Optimal switching current of an emitter-coupled gate

Question. I hold the logic swing ΔV fixed and vary the tail current I of an emitter-coupled pair. A larger I charges the output node faster, but it also puts more diffusion charge into the bases, and that charge has to pass through the base resistance. I want the current at which the delay is least, and the delay there.

1. Premises and conventions

(a) Two identical transistors share the tail current I, so i1 + i2 = I. Direct base current is set to zero, and the collector currents therefore carry all of I.

(b) Each collector has a load resistor R to the supply and a total capacitance C to fixed potentials. C includes the input of an ideal buffer that passes the output on. The swing is fixed by choosing R = ΔV/I.

(c) The inputs u1 and u2 are complementary and come from ideal voltage sources. I measure input and base voltages from the low input level, so the levels are 0 and ΔV. At t = 0, u1 steps from 0 to ΔV and u2 steps from ΔV to 0. Before that the circuit is at rest.

(d) Between each input and its internal base lies a resistance rb. The internal base voltages are v1 and v2. Each internal base has a constant junction capacitance Cj to fixed potentials.

(e) I replace the transfer curve of the pair by a straight chord between its two fully switched states:

i1 = (I/2)[1 + (v1 − v2)/ΔV],   i2 = I − i1.

At v1 = 0, v2 = ΔV this gives i1 = 0. At v1 = ΔV, v2 = 0 it gives i1 = I.

(f) The diffusion charge follows the collector current without lag: Q1 = τF i1 and Q2 = τF i2, where τF is the forward transit time. This charge is supplied through the base terminal.

(g) rb, τF, C, Cj and ΔV do not depend on I. In particular, I keep the transistor size fixed while I vary the current.

2. The base node

The current through each base resistance supplies the junction charge and the diffusion charge:

(u1 − v1)/rb = Cj dv1/dt + τF di1/dt,
(u2 − v2)/rb = Cj dv2/dt + τF di2/dt.

I add the two equations. Since i1 + i2 is constant, the diffusion terms cancel, and since u1 + u2 = ΔV,

rb Cj d(v1 + v2)/dt = ΔV − (v1 + v2).

The sum v1 + v2 starts at ΔV, where the right side is zero, so it stays at ΔV. I can therefore put v2 = ΔV − v1 into the chord. Writing v for v1 and i for i1,

i = (I/2)[1 + (2v − ΔV)/ΔV] = I v/ΔV.

The diffusion charge is then Q1 = (τF I/ΔV) v. It acts as a capacitance τF I/ΔV, which is the full switched charge τF I divided by the swing. The base equation becomes

τ1 dv/dt = ΔV − v,   τ1 = rb Cj + rb τF I/ΔV,

and with v(0) = 0 its solution is v = ΔV[1 − exp(−t/τ1)].

3. The collector node

Let w be the voltage drop of collector 1 below the supply. The collector current charges C and feeds the load:

C dw/dt = i − w/R.

I multiply by R and use R I = ΔV, which turns R i into v:

τ2 dw/dt = v − w,   τ2 = R C = C ΔV/I,   w(0) = 0.

For τ1 ≠ τ2 the solution is

w/ΔV = 1 − [τ1 exp(−t/τ1) − τ2 exp(−t/τ2)]/(τ1 − τ2).

Its derivative is

dw/dt = ΔV [exp(−t/τ1) − exp(−t/τ2)]/(τ1 − τ2).

Numerator and denominator have the same sign for t > 0, so w rises steadily from 0 to ΔV.

The drop at the other collector obeys the same equation with ΔV − v in place of v. The sum of the two drops starts at ΔV and stays there. The two outputs are therefore complementary and cross at half swing, so one of them suffices for the delay.

4. The delay measure

The function (1/ΔV) dw/dt is nonnegative and integrates to one, so I can use it as a weight and define the mean time of the output transition:

T = (1/ΔV) ∫₀^∞ t (dw/dt) dt.

Integration by parts gives

T = ∫₀^∞ (1 − w/ΔV) dt,

because t(1 − w/ΔV) vanishes at both ends.

To evaluate T, I integrate the collector equation over all t > 0. The left side gives τ2 ΔV. On the right I write v − w = (ΔV − w) − (ΔV − v), so

τ2 ΔV = ∫₀^∞ (ΔV − w) dt − ∫₀^∞ (ΔV − v) dt.

The last integral is τ1 ΔV, from the exponential in section 2. Hence

T = τ1 + τ2.

I define the gate delay as td = T ln2. The factor is a convention: for a single exponential with time constant τ, the mean time is τ and the half-swing time is τ ln2, so the two measures then agree. For two time constants td is a scaled mean time, and I treat the half-swing time separately in section 6.

Inserting τ1 and τ2,

td = ln2 (C ΔV/I + rb τF I/ΔV) + t0,   t0 = ln2 rb Cj.

The term t0 does not contain I.

5. The minimum

I write the bracket as A/I + B I with A = C ΔV and B = rb τF/ΔV, both positive. Completing the square,

A/I + B I = 2√(AB) + [√(A/I) − √(B I)]².

The square is zero when A/I = B I and positive for every other I > 0. So there is one minimum, at I = √(A/B):

Iopt = ΔV √(C/(rb τF)).

The product AB = rb τF C no longer contains ΔV, so the current-dependent part of the delay at the minimum is

2 ln2 √(rb τF C),

and the whole delay is

td,min = 2 ln2 √(rb τF C) + ln2 rb Cj.

The condition A/I = B I says that the output time constant equals the diffusion part of the base time constant. The load at the optimum is

Ropt = ΔV/Iopt = √(rb τF/C).

It does not contain the swing either. If I double ΔV, I have to double the current, keep the same load resistor, and get the same minimum delay.

To see the cost of another current, I set I = x Iopt. Then C ΔV/I = √(rb τF C)/x and rb τF I/ΔV = x √(rb τF C), so

td − t0 = ln2 √(rb τF C) (x + 1/x).

Half the optimal current gives x + 1/x = 5/2 instead of 2. The current-dependent part grows by the factor 5/4, and so it does at twice the optimal current.

6. Does the half-swing time choose the same current?

The mean time is a convention, so I check the optimum against the time at which w reaches ΔV/2. For this check I set Cj = 0. With τ = √(rb τF C) and I = x Iopt, the time constants are τ1 = x τ and τ2 = τ/x. Their product τ² does not depend on the current.

I eliminate v between the base and collector equations, with θ = t/τ and y = w/ΔV:

d²y/dθ² + 2ζ dy/dθ + y = 1,   ζ = (x + 1/x)/2,

with y = 0 and dy/dθ = 0 at θ = 0. By the square above, ζ ≥ 1, with equality at x = 1.

Let y₁ be the solution for ζ = 1 and yζ the solution for some ζ > 1. I subtract the two equations. The difference z = y₁ − yζ obeys

d²z/dθ² + 2 dz/dθ + z = 2(ζ − 1) dyζ/dθ,

and it starts from zero with zero slope. The kernel θ exp(−θ) solves the homogeneous equation with initial value 0 and initial slope 1, so

z(θ) = 2(ζ − 1) ∫₀^θ (θ − s) exp(−(θ − s)) (dyζ/ds) ds.

Every factor under the integral is positive for 0 < s < θ, because the output rises steadily. Hence y₁ > yζ at every θ > 0. When yζ reaches one half, y₁ has already passed it. For Cj = 0 the half-swing time is therefore also least at Iopt.

What changes is the coefficient. At ζ = 1 the output is y₁ = 1 − (1 + θ) exp(−θ), and half swing requires

(1 + θ) exp(−θ) = 1/2,

with the root θ = 1.678. The least half-swing time is thus 1.678 √(rb τF C), compared with 2 ln2 = 1.386 times the same root for the scaled mean time. The optimal current agrees between the two measures, while the delay value depends on which one I quote.

7. Numerical illustration

I take a model SiGe gate with τF = 0.6 ps and C = 15 fF. The remaining parameters are assumed: rb = 100 Ω, Cj = 5 fF and ΔV = 200 mV. The results belong to this model.

Optimal current: Iopt = ΔV √(C/(rb τF)) = 3.16 mA.

Load resistor: Ropt = ΔV/Iopt = 63.2 Ω.

Current-dependent delay: 2 ln2 √(rb τF C) = 1.32 ps.

Constant part: ln2 rb Cj = 0.347 ps.

Total scaled mean delay: td,min = 1.66 ps.

At this same current, with Cj included, I also solve w = ΔV/2 using the two-exponential solution of section 3. The time constants are τ1 = 1.45 ps and τ2 = 0.949 ps, and the half-swing time is 1.99 ps.

At half the optimal current, 1.58 mA, the current-dependent part rises to 1.64 ps and the total scaled mean delay to 1.99 ps.

How much delay does it cost to miss the optimal current? The plot shows td and its three parts against I, with τF = 0.6 ps, C = 15 fF, rb = 100 Ω, Cj = 5 fF and ΔV = 200 mV held fixed. The falling load part C ΔV/I and the rising diffusion part rb τF I/ΔV, each times ln2, cross at Iopt, where the total is least; at half or twice that current the total is 20 % above its minimum.

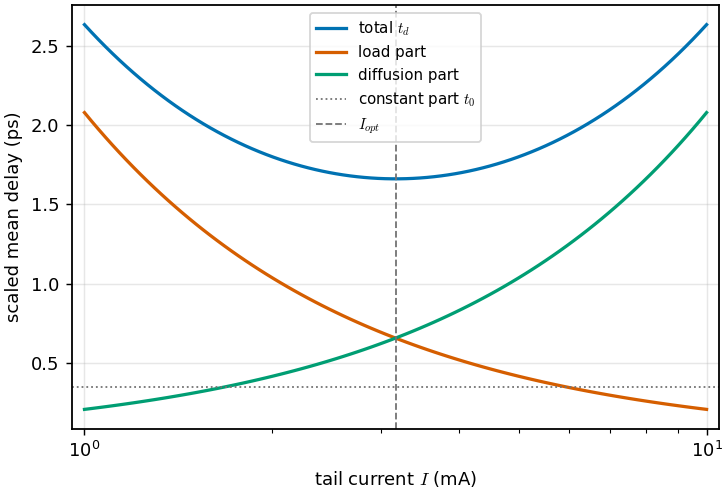

